# Unequal contacts in a two-terminal spin valve

**Model.** A one-dimensional diffusive channel $0<z<t$ has resistance per length $\rho$ and spin-diffusion length $L_N$. Put $r_N=\rho L_N$ and $x=t/L_N$. The channel ends at two ohmic, spin-conserving tunnel contacts $i=1,2$, of resistance $2r_i(1\mp c_i)$ for spin $\pm$. The electrodes carry no spin accumulation. Parallel (P) means $c_1=c_2=c$ and antiparallel (AP) means $c_1=-c_2=c$, with fixed $0<c<1$.

For $r_1=r_2=r_b^*$ and $x\ll1$, the magnetoresistance $\mathrm{MR}=(R_{AP}-R_P)/R_P$ tends to $c^2/(1-c^2)$ in the window

$$r_N t/L_N\ll r_b^*\ll r_N L_N/t .$$

We drop the assumption of equal contacts: $r_{1,2}=r_b^*(1\pm\delta)$ with $|\delta|<1$.

**Where it enters.** Write the spin-resolved potentials as $V\pm v$ and the currents as $(I\pm J)/2$. In the channel $I=-V'/\rho$, $J=-v'/\rho$ and $v''=v/L_N^2$. With end values $J_1,J_2$ of the spin current,

$$v(0)=r_N\frac{J_1\cosh x-J_2}{\sinh x},\qquad v(t)=r_N\frac{J_1-J_2\cosh x}{\sinh x}.$$

Across contact $i$, $V$ drops by $r_i(I-c_iJ_i)$ and $v$ by $r_i(J_i-c_iI)$. Matching $v$ gives

$$\begin{pmatrix}r_1+r_N\coth x&-r_N/\sinh x\\-r_N/\sinh x&r_2+r_N\coth x\end{pmatrix}\begin{pmatrix}J_1\\J_2\end{pmatrix}=I\begin{pmatrix}c_1r_1\\c_2r_2\end{pmatrix}.$$

Equal contacts make the diagonal entries equal, so $J_2=-J_1$ in AP, and both vanish as $x\to0$. Unequal contacts leave $J_1=J_2=c\delta I$ in that limit, which lowers $R_{AP}$.

**Solution.** Summing the drops of $V$ gives $R=2r_b^*+r_Nx-(c_1r_1J_1+c_2r_2J_2)/I$. With the determinant $D=r_1r_2+2r_b^*r_N\coth x+r_N^2$,

$$R_{AP}-R_P=\frac{4c^2r_1r_2r_N}{D\sinh x},\tag{1}$$

$$R_P=2r_b^*(1-c^2)+r_Nx+\frac{2c^2r_N}{D}\left[r_1r_2\tanh\frac x2+r_b^*r_N\right].\tag{2}$$

Since $2\tanh(x/2)\le x$ and $x\coth x\ge1$, the last term of (2) is at most $c^2r_Nx$. For $x\ll1$ and $r_Nx\ll(1-c^2)r_b^*$ we therefore have $R_P\simeq2r_b^*(1-c^2)$, and

$$\mathrm{MR}\simeq\frac{c^2}{1-c^2}\,\frac{1}{(1-\delta^2)^{-1}+u},\qquad u=\frac{r_b^*t}{2r_NL_N}.\tag{3}$$

**First correction.** Expanding (3) at fixed $r_b^*$,

$$\frac{\mathrm{MR}(\delta)}{\mathrm{MR}(0)}=1-\frac{\delta^2}{1+u}+O(\delta^4).\tag{4}$$

There is no linear term, because exchanging the contacts leaves $R$ unchanged. By (3), the plateau ($u\ll1$) falls by the factor $1-\delta^2$. The upper edge, where MR is half the plateau, moves from $u=1$ to $u=1/(1-\delta^2)$.

**Size for a model nanotube with manganite contacts.** All parameters are assumed, and the results are the model's. Take $t=1$ µm, $L_N=50$ µm, $\rho=10$ kΩ/µm and $c=0.8$. The window runs from 10 kΩ to 25 MΩ, and $c^2/(1-c^2)=1.78$.

Let $r_i\propto e^{2\kappa d_i}$ for barrier thickness $d_i$, with a common prefactor. Then $\delta=\tanh(\kappa\Delta d)$, where $\Delta d=d_1-d_2$. Assumed values $\kappa=5$ nm$^{-1}$ and $\Delta d=0.1$ nm give $\delta=0.462$.

The table uses (1) and (2) for one assumed $r_b^*$ inside the window and one above it. The loss is $1-\mathrm{MR}(\delta)/\mathrm{MR}(0)$.

| $r_b^*$ (MΩ) | $u$ | MR(0) | MR($\delta$) | Loss | Loss from (4) |
|---|---|---|---|---|---|
| 1 | 0.020 | 1.70 | 1.34 | 21.0 % | 20.9 % |
| 100 | 2.0 | 0.592 | 0.543 | 8.30 % | 7.12 % |

In the first row, channel resistance and spin relaxation put MR(0) 4.6 % below $c^2/(1-c^2)$, so the mismatch is the larger correction. In the second row, spin relaxation dominates and the mismatch costs less.

Equal contacts are compared with unequal ones ($\delta=0.462$) in the plot of MR against $r_b^*$, with $t$, $L_N$, $\rho$ and $c$ fixed at the values above. The mismatch lowers the maximum inside the window, whose edges are marked, while the curves merge far above it. The limit (3) levels off at $c^2/(1-c^2)=1.78$ for equal contacts and at 1.40 for unequal ones; it follows (1) and (2) at large $r_b^*$ but misses their fall toward the lower edge, where the channel resistance is no longer negligible.

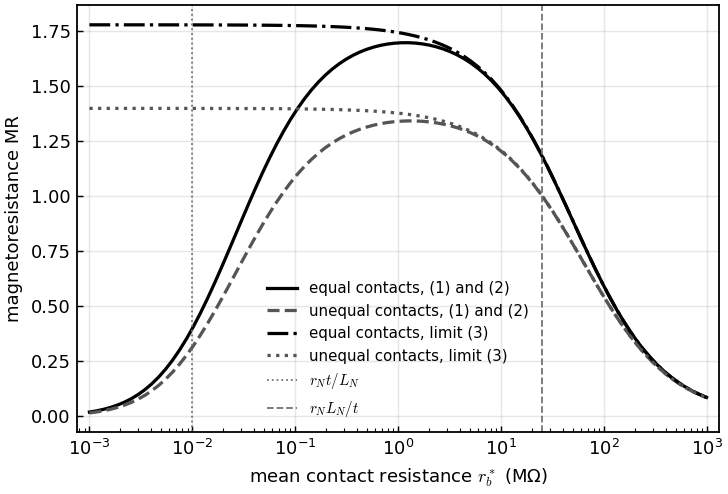

The plateau scales as $1/\cosh^2(\kappa\Delta d)$. It is halved at $\Delta d=\operatorname{arcosh}(\sqrt2)/\kappa=0.18$ nm.